# Zero-point energy of a diatomic molecule from its Dunham constants

Spectral lines fix differences between levels, whereas the zero-point energy (ZPE) is the height of the lowest level above the potential minimum. We derive that height from the constants that describe the differences, and then carry it into dissociation energies and equilibrium constants. At each **Predict** prompt, work out your answer before reading on.

## 1. Premises and conventions

1. The nuclei move nonrelativistically on one Born–Oppenheimer potential $V(r)$ of a $^1\Sigma$ state. The potential is the same for all isotopologues. The reduced mass $\mu$ is formed from the atomic masses: $1/\mu=1/m_1+1/m_2$.
2. The potential is smooth, has its lowest minimum at $r_e$ with positive curvature, and tends to $D_e$ at large $r$. We set $V(r_e)=0$.
3. Levels are calculated as perturbation series about this minimum. The symbol $O(\dots)$ names the first omitted order of such a series.
4. Where equilibrium constants enter, the gases are ideal.

Energies are divided by $hc$ and so are wavenumbers. Introduce the relative stretch $\xi=(r-r_e)/r_e$ and write

$$B=\frac{\hbar}{4\pi c\mu r_e^2},\qquad V=\frac{\omega^2}{4B}\,\xi^2\left(1+a_1\xi+a_2\xi^2+\dots\right).$$

The curvature defines the harmonic wavenumber $\omega$, and the pure numbers $a_k$ describe the shape of the well. For rotational quantum number $J$, the radial Schrödinger equation for $\psi$, which is $r$ times the radial wavefunction, reads

$$\left[-B\frac{d^2}{d\xi^2}+V+\frac{B\,J(J+1)}{(1+\xi)^2}\right]\psi=E\psi. \tag{1}$$

With the vibrational quantum number $v$ and the abbreviation $u=v+\tfrac12$, the Dunham coefficients $Y_{ml}$ are defined by

$$E(v,J)=\sum_{m,l\ge0}Y_{ml}\,u^m\,[J(J+1)]^l. \tag{2}$$

Throughout, the spectroscopic constants mean these coefficients:

$$\omega_e=Y_{10},\quad \omega_ex_e=-Y_{20},\quad \omega_ey_e=Y_{30},\quad B_e=Y_{01},\quad \alpha_e=-Y_{11}.$$

Thus $\omega_e$ and $B_e$ belong to the spectrum, while $\omega$ and $B$ belong to the potential and the mass.

> **Predict.** The ZPE is $E(0,0)$. Which term of (2) contributes to it but drops out of every line position?

Setting $J=0$ and $u=\tfrac12$ gives

$$\mathrm{ZPE}=Y_{00}+\frac{\omega_e}{2}-\frac{\omega_ex_e}{4}+\frac{\omega_ey_e}{8}+\dots \tag{3}$$

The constant $Y_{00}$ is common to all levels and cancels from their differences. We must therefore express it through the other constants, and find the order of the terms hidden in the dots.

## 2. The small parameter

> **Predict.** Put $\xi=\lambda q$. Which $\lambda$ gives the kinetic term and the harmonic term of (1) the same prefactor?

The two prefactors are $B/\lambda^2$ and $\omega^2\lambda^2/(4B)$. Both equal $\omega/2$ when

$$\lambda^2=\frac{2B}{\omega}.$$

For $J=0$, divide (1) by $\omega$ and write $\varepsilon=E/\omega$ and $a_0=1$:

$$-\tfrac12\psi''+U\psi=\varepsilon\psi,\qquad U=\tfrac12\sum_{k\ge0}a_k\lambda^kq^{k+2}. \tag{4}$$

Primes denote derivatives with respect to $q$. At $\lambda=0$ this is the harmonic oscillator, with $\varepsilon=u$. In the perturbation series $q$ runs over the whole real line, and each order of $\psi$ is a polynomial times a Gaussian. Boundary terms therefore vanish when we integrate by parts.

## 3. A recursion for the levels

Take $\psi$ real and normalised, and define the density $\rho=\psi^2$ and its moments $M_n=\langle q^n\rangle=\int q^n\rho\,dq$. Equation (4) says $\psi''=2(U-\varepsilon)\psi$, so

$$\rho''=2\psi'^2+4(U-\varepsilon)\rho.$$

> **Predict.** Differentiate once more. Can $\psi$ be eliminated in favour of $\rho$?

It can, because the derivative of $2\psi'^2$ is $4\psi'\psi''=4(U-\varepsilon)\rho'$. Hence

$$\rho'''=8(U-\varepsilon)\rho'+4U'\rho.$$

Multiply by $q^n$ and integrate. Three integrations by parts turn the left side into $-n(n-1)(n-2)M_{n-3}$. One integration by parts turns the right side into $-8n\langle q^{n-1}(U-\varepsilon)\rangle-4\langle q^nU'\rangle$. Insert the series for $U$, divide by 4 and isolate its $k=0$ term:

$$(n+1)M_{n+1}=2n\varepsilon M_{n-1}+\tfrac14n(n-1)(n-2)M_{n-3}-\sum_{k\ge1}\left(n+1+\tfrac k2\right)a_k\lambda^kM_{n+k+1}. \tag{5}$$

Here $n\ge0$ and $M_0=1$. Moments with negative index carry a zero coefficient and are dropped.

A second relation comes from the Hellmann–Feynman theorem for a normalised eigenstate, $d\varepsilon/d\lambda=\langle\partial U/\partial\lambda\rangle$. Expand $\varepsilon=\sum_j\varepsilon_j\lambda^j$ and $M_n=\sum_jM_n^{(j)}\lambda^j$, and compare the coefficients of $\lambda^{j-1}$:

$$j\,\varepsilon_j=\tfrac12\sum_{k=1}^{j}k\,a_k\,M_{k+2}^{(j-k)}. \tag{6}$$

The two relations close on each other. Starting from $\varepsilon_0=u$, equation (5) gives the moments of order zero for rising $n$. Equation (6) then gives the next order of the energy, (5) gives the next order of the moments, and so on.

## 4. Which powers of $u$ occur

> **Predict.** The harmonic energy is odd in $u$. In which orders of $\lambda$ can a term independent of $u$ appear?

Say that a polynomial has *weight* $w$ if it is a combination of $u^w,u^{w-2},\dots$, with non-negative whole exponents. For half-integer $w$ this means that it is zero. Weights add under multiplication, and a polynomial of weight $w-2$ also has weight $w$. We claim that

$$M_n^{(j)}\ \text{has weight}\ \tfrac12(n+j),\qquad \varepsilon_j\ \text{has weight}\ \tfrac12j+1.$$

The claim holds for $M_0=1$ and $\varepsilon_0=u$. Proceed by induction in the order in which the recursion produces the quantities, and take the coefficient of $\lambda^j$ in (5). Its right side contains three kinds of term:

- The products $\varepsilon_iM_{n-1}^{(j-i)}$ have weight $\tfrac12i+1+\tfrac12(n-1+j-i)=\tfrac12(n+1+j)$.
- The moment $M_{n-3}^{(j)}$ has a weight smaller than this by 2.
- The moments $M_{n+k+1}^{(j-k)}$ have weight $\tfrac12(n+1+j)$.

So $M_{n+1}^{(j)}$ has the claimed weight. In (6) every moment has weight $\tfrac12(j+2)$, which completes the induction.

It follows that all odd orders of the energy vanish, and that the even orders have this structure:

| Order in $E$ | Powers of $u$ | Contributes to |
|---|---|---|
| $\omega$ | $u$ | $Y_{10}$ |
| $\omega\lambda^2=2B$ | $u^2,\ 1$ | $Y_{20},\ Y_{00}$ |
| $\omega\lambda^4=4B^2/\omega$ | $u^3,\ u$ | $Y_{30},\ Y_{10}$ |
| $\omega\lambda^6=8B^3/\omega^2$ | $u^4,\ u^2,\ 1$ | $Y_{40},\ Y_{20},\ Y_{00}$ |

A constant appears in second order and receives no correction in fourth order. The dots in (3) are $O(\omega\lambda^6)$.

## 5. Second order: the constant term

> **Predict.** Which moments does (6) require for $j=2$, and which of $a_1,a_2,a_3,\dots$ can enter?

Equation (6) gives $2\varepsilon_2=\tfrac12a_1M_3^{(1)}+a_2M_4^{(0)}$. In order zero, (5) with $n=1$ and $n=3$ yields

$$M_2^{(0)}=u,\qquad M_4^{(0)}=\tfrac14\left(6uM_2^{(0)}+\tfrac32\right)=\tfrac32u^2+\tfrac38.$$

In first order, $n=0$ and $n=2$ yield

$$M_1^{(1)}=-\tfrac32a_1M_2^{(0)}=-\tfrac32a_1u,$$

$$M_3^{(1)}=\tfrac13\left(4uM_1^{(1)}-\tfrac72a_1M_4^{(0)}\right)=-a_1\left(\tfrac{15}{4}u^2+\tfrac7{16}\right).$$

The second-order energy thus involves $a_1$ and $a_2$:

$$\varepsilon_2=\left(\tfrac34a_2-\tfrac{15}{16}a_1^2\right)u^2+\tfrac3{16}a_2-\tfrac7{64}a_1^2.$$

Multiply by $\omega\lambda^2=2B$ and compare with (2). Up to terms $O(\omega\lambda^6)$,

$$\omega_ex_e=\frac{3B}{2}\left(\frac54a_1^2-a_2\right),\qquad Y_{00}=\frac B8\left(3a_2-\frac74a_1^2\right). \tag{7}$$

The constant $Y_{00}$ is of the same order as $\omega_ex_e$. A ZPE that is to be correct through second order must contain both.

## 6. Fourth order: the cubic term

> **Predict.** If we keep $\omega_ey_e/8$ in (3), may we still identify $\omega_e$ with the harmonic wavenumber $\omega$?

In general we may not, because the table shows that the order which produces $u^3$ also changes the coefficient of $u$. To find both terms, use (6) with $j=4$:

$$8\varepsilon_4=a_1M_3^{(3)}+2a_2M_4^{(2)}+3a_3M_5^{(1)}+4a_4M_6^{(0)}.$$

Equation (5), taken with $n=5,4,1,3,0,2$ in turn, supplies six relations. Each uses quantities already found:

$$\begin{aligned}
6M_6^{(0)}&=10uM_4^{(0)}+15M_2^{(0)},\\
5M_5^{(1)}&=8uM_3^{(1)}+6M_1^{(1)}-\tfrac{11}2a_1M_6^{(0)},\\
2M_2^{(2)}&=2\varepsilon_2-\tfrac52a_1M_3^{(1)}-3a_2M_4^{(0)},\\
4M_4^{(2)}&=6uM_2^{(2)}+6\varepsilon_2M_2^{(0)}-\tfrac92a_1M_5^{(1)}-5a_2M_6^{(0)},\\
M_1^{(3)}&=-\tfrac32a_1M_2^{(2)}-2a_2M_3^{(1)}-\tfrac52a_3M_4^{(0)},\\
3M_3^{(3)}&=4uM_1^{(3)}+4\varepsilon_2M_1^{(1)}-\tfrac72a_1M_4^{(2)}-4a_2M_5^{(1)}-\tfrac92a_3M_6^{(0)}.
\end{aligned}$$

Substituting from the top down gives the four moments we need:

$$\begin{aligned}
M_6^{(0)}&=\tfrac52u^3+\tfrac{25}8u,\\
M_5^{(1)}&=-a_1\left(\tfrac{35}4u^3+\tfrac{95}{16}u\right),\\
M_4^{(2)}&=a_1^2\left(\tfrac{225}{16}u^3+\tfrac{459}{64}u\right)-a_2\left(\tfrac{17}4u^3+\tfrac{67}{16}u\right),\\
M_3^{(3)}&=-a_1^3\left(\tfrac{705}{32}u^3+\tfrac{1155}{128}u\right)+a_1a_2\left(\tfrac{225}8u^3+\tfrac{459}{32}u\right)-a_3\left(\tfrac{35}4u^3+\tfrac{95}{16}u\right).
\end{aligned}$$

Collecting powers of $u$, we obtain $\varepsilon_4=Pu^3/8+Qu/16$ with

$$P=10a_4-35a_1a_3-\tfrac{17}2a_2^2+\tfrac{225}4a_1^2a_2-\tfrac{705}{32}a_1^4,$$

$$Q=25a_4-\tfrac{95}2a_1a_3-\tfrac{67}4a_2^2+\tfrac{459}8a_1^2a_2-\tfrac{1155}{64}a_1^4.$$

Multiplication by $\omega\lambda^4=4B^2/\omega$ gives, up to terms $O(\omega\lambda^8)$,

$$\omega_ey_e=\frac{B^2P}{2\omega},\qquad \omega_e=\omega+\frac{B^2Q}{4\omega}. \tag{8}$$

Because we defined $\omega_e$ as $Y_{10}$, the term in $Q$ is already contained in the $\omega_e/2$ of (3).

## 7. Rotation supplies the missing coefficient

> **Predict.** In (7), $\omega_ex_e$ fixes one combination of $a_1$ and $a_2$, and $Y_{00}$ needs another. Which constant can separate them?

The moment $M_1^{(1)}$ shows that the mean bond length changes with $v$ in proportion to $a_1$. The rotational energy depends on the bond length, so we examine $\alpha_e$.

Treat $J(J+1)$ as a parameter in (1). By the Hellmann–Feynman theorem, the coefficient of its first power in the energy is $B_v=B\langle(1+\lambda q)^{-2}\rangle$, with the average taken at $J=0$. Expanding,

$$B_v=B\left[1-2\lambda M_1+3\lambda^2M_2-\dots\right]=B\left[1+3\lambda^2(1+a_1)u+O(\lambda^4)\right].$$

By the weight rule, the term in $\lambda^4$ contains $u^2$ and a constant, and the next term linear in $u$ comes with $\lambda^6$. Comparison with $B_v=B_e-\alpha_eu+\dots$ gives

$$B_e=B\left[1+O(\lambda^4)\right],\qquad \alpha_e=-\frac{6B^2}{\omega}(1+a_1)+O(B\lambda^6). \tag{9}$$

Equation (8) shows that $\omega_e=\omega[1+O(\lambda^4)]$ as well. Solving (9) for $a_1$ therefore gives

$$a_1=-\left(1+\frac{\alpha_e\omega_e}{6B_e^2}\right)+O(\lambda^4). \tag{10}$$

## 8. The result

> **Predict.** Eliminate $a_2$ between the two formulas in (7). What is left of $Y_{00}$?

The first formula gives $3a_2=\tfrac{15}4a_1^2-2\omega_ex_e/B$. Inserting this in the second leaves

$$Y_{00}=\frac{Ba_1^2}{4}-\frac{\omega_ex_e}{4}.$$

Now replace $B$ by $B_e$ and $a_1$ by (10). Each replacement changes $Y_{00}$ by $O(B\lambda^4)=O(\omega\lambda^6)$, an order that we have already omitted. Expanding the square gives

$$\boxed{Y_{00}=\frac{B_e}{4}+\frac{\alpha_e\omega_e}{12B_e}+\frac{(\alpha_e\omega_e)^2}{144B_e^3}-\frac{\omega_ex_e}{4}} \tag{11}$$

to that order, and (3) becomes

$$\boxed{\mathrm{ZPE}=\frac{\omega_e}{2}-\frac{\omega_ex_e}{4}+\frac{\omega_ey_e}{8}+Y_{00}+O\!\left(\frac{B_e^3}{\omega_e^2}\right)} \tag{12}$$

Under premises 1 to 3, five constants obtainable from level differences thus locate the lowest level relative to the potential minimum. The term $-\omega_ex_e/4$ enters twice, once from $Y_{20}u^2$ and once inside $Y_{00}$.

> **Predict.** What does $Y_{00}$ become for the Morse potential $V=D_ez^2$, where $z=1-e^{-b\xi}$ and $b>0$?

With $t=b\xi$,

$$z^2=t^2-t^3+\tfrac7{12}t^4-\tfrac14t^5+\tfrac{31}{360}t^6-\dots$$

Hence $a_1=-b$ and $a_2=\tfrac7{12}b^2$, so that $3a_2=\tfrac74a_1^2$. The $Y_{00}$ of (7) and (11) vanishes. For a general potential, (7) can be written $Y_{00}=\tfrac38B\left(a_2-\tfrac7{12}a_1^2\right)$. It measures how far the quartic coefficient departs from that of the Morse curve with the same quadratic and cubic terms.

## 9. Dissociation energies and equilibrium constants

The separated atoms lie at $D_e$ and the lowest level lies at the ZPE. The energy needed to dissociate the molecule from that level is therefore

$$D_0=D_e-\mathrm{ZPE}. \tag{13}$$

By premise 1, isotopologues share $D_e$, so their differences in $D_0$ are the negatives of their differences in ZPE.

Consider a reaction among ideal gases with stoichiometric numbers $\nu_i$, positive for products. With molecular partition functions $Z_i$ in a volume $\mathcal V$ and a standard pressure $p^\circ$, the equilibrium constant is

$$K=\prod_i\left(\frac{Z_i\,k_BT}{\mathcal V p^\circ}\right)^{\nu_i},$$

where all energies are counted on one scale. Let $E_{0,i}$ be the lowest level of species $i$ on that scale. Factoring it out of the sum over states gives $Z_i=\tilde Z_i\exp(-hcE_{0,i}/k_BT)$, where $\tilde Z_i$ is counted from the species' own lowest level. Then

$$K=\tilde K\exp\left(-\frac{hc\,\Delta E_0}{k_BT}\right),\qquad \Delta E_0=\sum_i\nu_iE_{0,i}, \tag{14}$$

and $\tilde K$ is the same product formed with the $\tilde Z_i$.

> **Predict.** Does $K$ change if we move the energy zero from the separated atoms to the potential minimum?

Shifting all levels of species $i$ by $\delta_i$ leaves $\tilde K$ unchanged and adds $\sum_i\nu_i\delta_i$ to $\Delta E_0$. A common shift of the zero moves the reactant side and the product side by the same amount. That sum is then zero, and $K$ is invariant.

In particular, assign any shift $d_A$ to each kind of atom $A$, and let species $i$ contain $n_{iA}$ such atoms. Then $\delta_i=\sum_An_{iA}d_A$, and the sum vanishes because atoms are conserved: $\sum_i\nu_in_{iA}=0$. Choosing $d_A=D_e/2$ for both H and D moves the zero from the separated atoms to the minimum of each hydrogen molecule. Adding one nonzero constant to every species regardless of its atom content is a common shift precisely when $\sum_i\nu_i=0$.

For the exchange reaction $\mathrm{H_2+D_2\rightleftharpoons2\,HD}$, with the zero at the shared minimum,

$$\Delta E_0=2\,\mathrm{ZPE(HD)}-\mathrm{ZPE(H_2)}-\mathrm{ZPE(D_2)}. \tag{15}$$

> **Predict.** The three molecules have different values of $Y_{00}$. Does $Y_{00}$ survive in (15)?

The quantities $r_e$, $a_k$ and $\omega^2/(4B)$ belong to the potential and are independent of mass. Therefore

$$B\propto\mu^{-1},\qquad \omega\propto\mu^{-1/2},\qquad B^2/\omega\propto\mu^{-3/2}.$$

Both quantities in (7) are proportional to $1/\mu=1/m_1+1/m_2$, a sum of one contribution per atom. They act like the shifts $d_A$ and cancel from (15), so that

$$\Delta E_0=\tfrac12\left(2\omega_{\mathrm{HD}}-\omega_{\mathrm{H_2}}-\omega_{\mathrm{D_2}}\right)+O(\omega\lambda^4). \tag{16}$$

The leading term is positive. Indeed $2\omega_{\mathrm{HD}}^2=\omega_{\mathrm{H_2}}^2+\omega_{\mathrm{D_2}}^2$, which implies

$$4\omega_{\mathrm{HD}}^2-(\omega_{\mathrm{H_2}}+\omega_{\mathrm{D_2}})^2=(\omega_{\mathrm{H_2}}-\omega_{\mathrm{D_2}})^2>0.$$

In (13), by contrast, $Y_{00}$ remains, because the free atoms have no vibrational term to cancel it.

## 10. Numerical illustration: H₂, HD and D₂ in one model well

Take the model potential

$$V=D_e\,\frac{z^2+\kappa z^4}{1+\kappa},\qquad z=1-e^{-b\xi},$$

which tends to $D_e$ at large $r$ and reduces to the Morse curve at $\kappa=0$. The assumed parameters are $D_e$ = 38000 cm⁻¹, $r_e$ = 0.74 Å, $b$ = 1.5 and $\kappa$ = 0.1. The atomic masses are 1.007825 amu for H and 2.014102 amu for D. All results below are those of this model.

Combining the series for $z^2$ with $z^4=t^4-2t^5+\tfrac{13}6t^6-\dots$ gives $\omega=2b\sqrt{BD_e/(1+\kappa)}$ and

$$a_1=-b,\quad a_2=\left(\tfrac7{12}+\kappa\right)b^2,\quad a_3=-\left(\tfrac14+2\kappa\right)b^3,\quad a_4=\left(\tfrac{31}{360}+\tfrac{13}6\kappa\right)b^4.$$

Then $P=-\left(2\kappa+\tfrac{17}2\kappa^2\right)b^4$ and $Q=-\left(3\kappa+\tfrac{67}4\kappa^2\right)b^4$.

> **Predict.** What is the sign of $Y_{00}$ in this model, and which molecule has the largest $D_0$?

Equation (7) gives $Y_{00}=\tfrac38\kappa b^2B$, which is positive. The heaviest molecule has the smallest $\omega$, so the leading term of (12) gives D₂ the largest $D_0$.

In the table, the five spectroscopic constants come from (7), (8) and (9). They are inserted in (11), (12) and (13) to give the remaining entries. For comparison, equation (4) is also diagonalised with the unexpanded model potential, in a basis of sinc functions centred on 36 equally spaced points from $q$ = −5.2 to 8.8.

| Quantity in cm⁻¹ | H₂ | HD | D₂ |
|---|---|---|---|
| $\omega_e$ | 4357.68 | 3774.45 | 3082.71 |
| $\omega_ex_e$ | 116.84 | 87.65 | 58.46 |
| $\omega_ey_e$ | -0.618 | -0.401 | -0.219 |
| $B_e$ | 61.091 | 45.830 | 30.569 |
| $\alpha_e$ | 2.5690 | 1.6693 | 0.9093 |
| $Y_{00}$ | 5.15 | 3.87 | 2.58 |
| ZPE from (12) | 2154.705 | 1869.129 | 1529.289 |
| ZPE by diagonalisation | 2154.707 | 1869.131 | 1529.290 |
| $D_0$ | 35845.3 | 36130.9 | 36470.7 |

The two values of the ZPE agree to better than 0.01 cm⁻¹ for each molecule. Leaving out $Y_{00}$ would lower the ZPE of H₂ by 5.15 cm⁻¹ and raise its $D_0$ by the same amount.

The ZPE of H₂ from (12) is compared below with the same sum without $Y_{00}$, both measured from $\omega_e/2$ and plotted against $\kappa$ at fixed $D_e$, $r_e$ and $b$. The curves meet in the Morse case $\kappa=0$ and separate by $Y_{00}$, which grows in proportion to $\kappa$. At $\kappa$ = 0.1 the diagonalisation gives $\mathrm{ZPE}-\omega_e/2$ = -24.13 cm⁻¹ (horizontal line), and only the curve that includes $Y_{00}$ passes through this point.

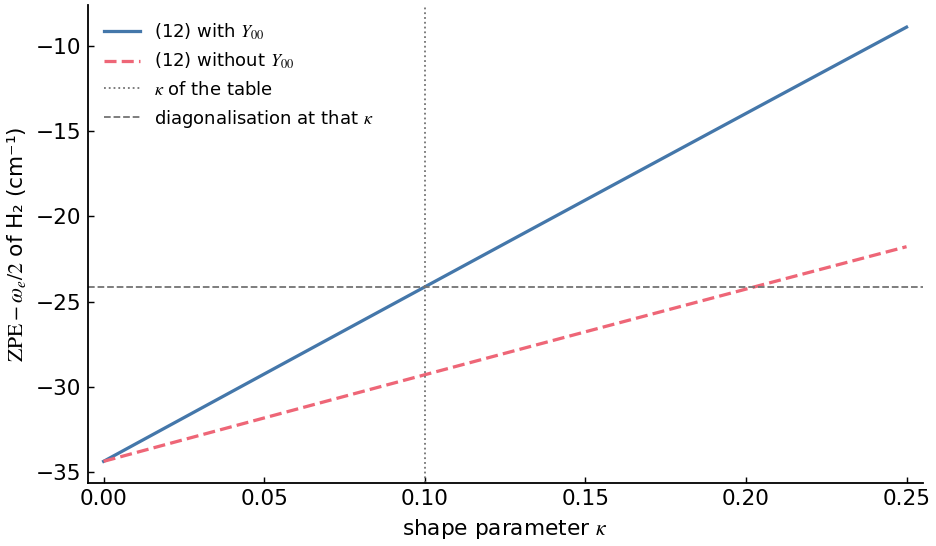

With the same $D_e$, the dissociation energy of HD exceeds that of H₂ by 285.6 cm⁻¹, and that of D₂ exceeds it by 625.4 cm⁻¹. Of these differences, $Y_{00}$ supplies 1.29 and 2.57 cm⁻¹ respectively.

For the exchange reaction, (15) gives $\Delta E_0$ = 54.27 cm⁻¹, while the harmonic term of (16) gives 54.25 cm⁻¹. The second-order terms have cancelled between the two sides of the reaction. At 300 K, the zero-point energies therefore enter the equilibrium constant (14) through the factor $K/\tilde K$ = 0.771.